\section*{Problem}

A steady heat flow $Q$ enters with uniform flux $q_0=Q/A$ through a disc of radius $a$ and area $A=\pi a^2$ on a laterally unbounded film ($0<z<t$, conductivity $k_1$). The film is in perfect thermal contact with a half-space ($z>t$, conductivity $k_2$). Both conductivities are constant and isotropic, the rest of the top surface is adiabatic, and the temperature rise $T$ vanishes far from the source. Find $R=\bar T/Q$ to first order in $t$, where $\bar T$ is the mean of $T$ over the disc. Write $\kappa=k_1/k_2$ and $\epsilon=t/a$.

Evaluate $R$ for a model of copper cladding on alumina with the assumed conductivities $k_1=400$ W/(m\,K) and $k_2=25$ W/(m\,K), for $a=5$ mm and $t=10$, $50$ and $300$ $\mu$m. All numerical results belong to this model.

\section*{Wrong attempt}

\textbf{This attempt is wrong.} Since $t\ll a$, heat is taken to cross the film straight down, so that the flux $q_b$ entering the substrate equals the flux $q_s$ applied at the surface:
\begin{equation}
q_b(r)=q_s(r)\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
The film then acts as a slab of resistance $t/(k_1A)$ in series with the bare half-space, whose resistance $R_0$ is derived below:
\begin{equation}
R_w=R_0+\frac{t}{\pi a^2k_1}\quad\text{(wrong)},\qquad R_0=\frac{8}{3\pi^2k_2a}.
\label{eq:wrong}
\end{equation}
By this formula the thinnest cladding raises the resistance from $R_0=2.162$ K/W by $0.318$ mK/W.

\section*{Symptom}

Set $k_1=k_2$. The body is now a homogeneous half-space, so $R=R_0$ for every $t$, yet Eq.~\eqref{eq:wrong} grows with $t$.

For $k_1>k_2$ the sign is wrong too. By Thomson's principle, $Q^2R$ is the minimum of $\int|\mathbf j|^2/k\,dV$ over divergence-free heat fluxes $\mathbf j$ with the prescribed surface flux. The flux field of the homogeneous half-space is an admissible trial field, and raising $k$ in the top layer lowers its integral. Hence $R<R_0$, whereas $R_w>R_0$.

\section*{Faulty line}

The fault is Eq.~\eqref{eq:slip}. Integrating Laplace's equation across the film gives
\begin{equation}
q_b=q_s+k_1\int_0^t\nabla_\parallel^2T\,dz ,
\end{equation}
where $\nabla_\parallel^2$ is the Laplacian in the film plane. The omitted integral describes lateral spreading in the film. It is of first order in $t$, like the slab term that was kept.

\section*{Mended derivation}

Define the Hankel transform $\tilde T(\lambda,z)=\int_0^\infty T\,J_0(\lambda r)\,r\,dr$, with $J_n$ the Bessel functions. Laplace's equation becomes $\partial_z^2\tilde T=\lambda^2\tilde T$, and the source becomes $\tilde q_s=q_0aJ_1(\lambda a)/\lambda$. In the substrate $\tilde T=Be^{-\lambda(z-t)}$. Continuity of temperature and flux at $z=t$ fixes the solution in the film:
\begin{equation}
\tilde T=B\left[\cosh\lambda(t-z)+\kappa^{-1}\sinh\lambda(t-z)\right].
\end{equation}
The condition $-k_1\partial_z\tilde T=\tilde q_s$ at $z=0$ determines $B$, and with $\tilde q_b=k_2\lambda B$,
\begin{equation}
\tilde q_b=\frac{\tilde q_s}{\cosh\lambda t+\kappa\sinh\lambda t},\qquad
\tilde T(\lambda,0)=\frac{\tilde q_s}{k_2\lambda}\,\frac{1+\kappa^{-1}\tanh\lambda t}{1+\kappa\tanh\lambda t}.
\label{eq:transfer}
\end{equation}
The disc average of $J_0(\lambda r)$ is $2J_1(\lambda a)/(\lambda a)$. Inverting the transform, averaging and setting $u=\lambda a$ gives
\begin{equation}
R=\frac{2}{\pi k_2a}\int_0^\infty\frac{J_1^2(u)}{u^2}\,
\frac{1+\kappa^{-1}\tanh\epsilon u}{1+\kappa\tanh\epsilon u}\,du .
\end{equation}
The last fraction equals $1+(\kappa^{-1}-\kappa)f(\epsilon u)$, where $f(x)=\tanh x/(1+\kappa\tanh x)$. Two Weber--Schafheitlin integrals are needed:
\begin{equation}
\int_0^\infty\frac{J_1^2(u)}{u^2}\,du=\frac{4}{3\pi},\qquad
\int_0^\infty\frac{J_1^2(u)}{u}\,du=\frac12 .
\end{equation}
The first yields $R_0$, so that for any thickness
\begin{equation}
R=R_0+\frac{t\,(1-\kappa^2)}{\pi a^2k_1}\,\eta,\qquad
\eta=\frac{2}{\epsilon}\int_0^\infty\frac{J_1^2(u)}{u^2}\,f(\epsilon u)\,du .
\label{eq:full}
\end{equation}
For $x\ge0$, the inequalities $x/(1+x)\le\tanh x\le x$ imply $x/[1+(1+\kappa)x]\le f(x)\le x$. With the second integral,
\begin{equation}
2\int_0^\infty\frac{J_1^2(u)}{u\,(1+\delta u)}\,du\le\eta\le1,\qquad
\delta=(1+\kappa)\frac{t}{a}.
\end{equation}
By dominated convergence the lower bound tends to 1 as $\delta\to0$. The first-order result is therefore
\begin{equation}
\boxed{R\simeq R_1=\frac{8}{3\pi^2k_2a}+\frac{t}{\pi a^2k_1}\left[1-\left(\frac{k_1}{k_2}\right)^2\right]}
\label{eq:first}
\end{equation}
for $\delta\ll1$, that is, for both $t\ll a$ and $k_1t\ll k_2a$. The correction vanishes at $k_1=k_2$ and is negative for $k_1>k_2$, which removes both symptoms.

The new term is the lateral spreading. To first order, Eq.~\eqref{eq:transfer} gives $\tilde q_b=\tilde q_s(1-\kappa\lambda t)$. The transformed interface temperature $\tilde q_b/(k_2\lambda)$ thus falls by $k_1t\,\tilde q_s/k_2^2$, which lowers $R$ by $k_1t/(k_2^2A)$.

Compared with the full result $R$ of Eq.~\eqref{eq:full}, the slab formula $R_w$ goes the wrong way as the film thickens: it rises slightly from $R_0=2.162$ K/W, while $R$ falls. The plot shows both, together with $R_1$, against $t$ for $k_1=400$ W/(m\,K), $k_2=25$ W/(m\,K) and $a=5$ mm. The first-order line $R_1$ has the correct initial slope, but it drops below $R$ and is already negative at $\delta=1$, where $t=294$ $\mu$m.

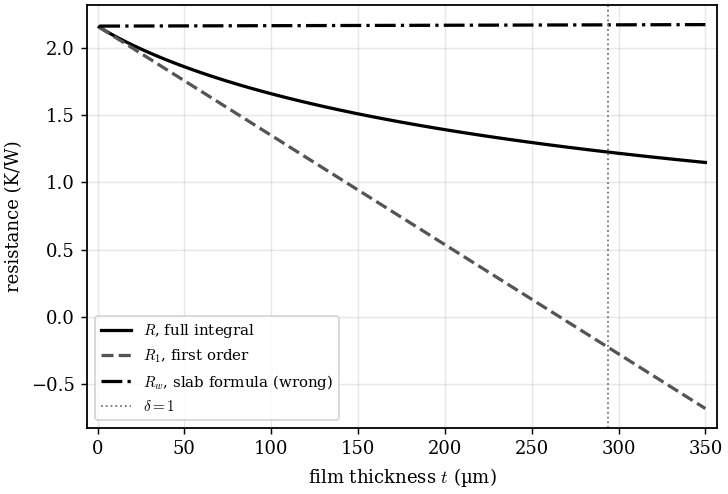

\section*{Size of the error}

To first order the wrong answer is too high by
\begin{equation}
R_w-R_1=\frac{k_1t}{\pi a^2k_2^2}=\frac{3\pi}{8}\,\kappa\epsilon\,R_0 .
\end{equation}
In the model $\kappa=16$, so the omitted term is $\kappa^2=256$ times the retained one and has the opposite sign. For $t=10$ $\mu$m the change from $R_0$ is $-81.2$ mK/W by Eq.~\eqref{eq:first} and $-74.4$ mK/W by Eq.~\eqref{eq:full}, against the wrong $+0.318$ mK/W.

In the table, $\eta$ and $R$ come from numerical integration of Eq.~\eqref{eq:full}, and resistances are in K/W.

\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$t$ ($\mu$m) & $\delta$ & $\eta$ & $R_w$ (wrong) & $R_1$ & $R$ & $(R_w-R)/R$ (\%)\\
\hline
10 & 0.034 & 0.916 & 2.162 & $2.080$ & 2.087 & 3.6\\
50 & 0.170 & 0.744 & 2.163 & $1.756$ & 1.860 & 16.3\\
300 & 1.020 & 0.388 & 2.171 & $-0.274$ & 1.217 & 78.4\\
\hline
\end{tabular}
\end{center}

For the thinnest cladding $R_1$ lies $0.32$\% below $R$, while $R_w$ lies $3.6$\% above it. For the thickest, $t/a=0.06$ but $\delta$ exceeds 1 and $R_1$ is negative, so $t\ll a$ alone does not justify Eq.~\eqref{eq:first}. There Eq.~\eqref{eq:full} gives $R=1.217$ K/W, which the slab formula overestimates by $78.4$\%.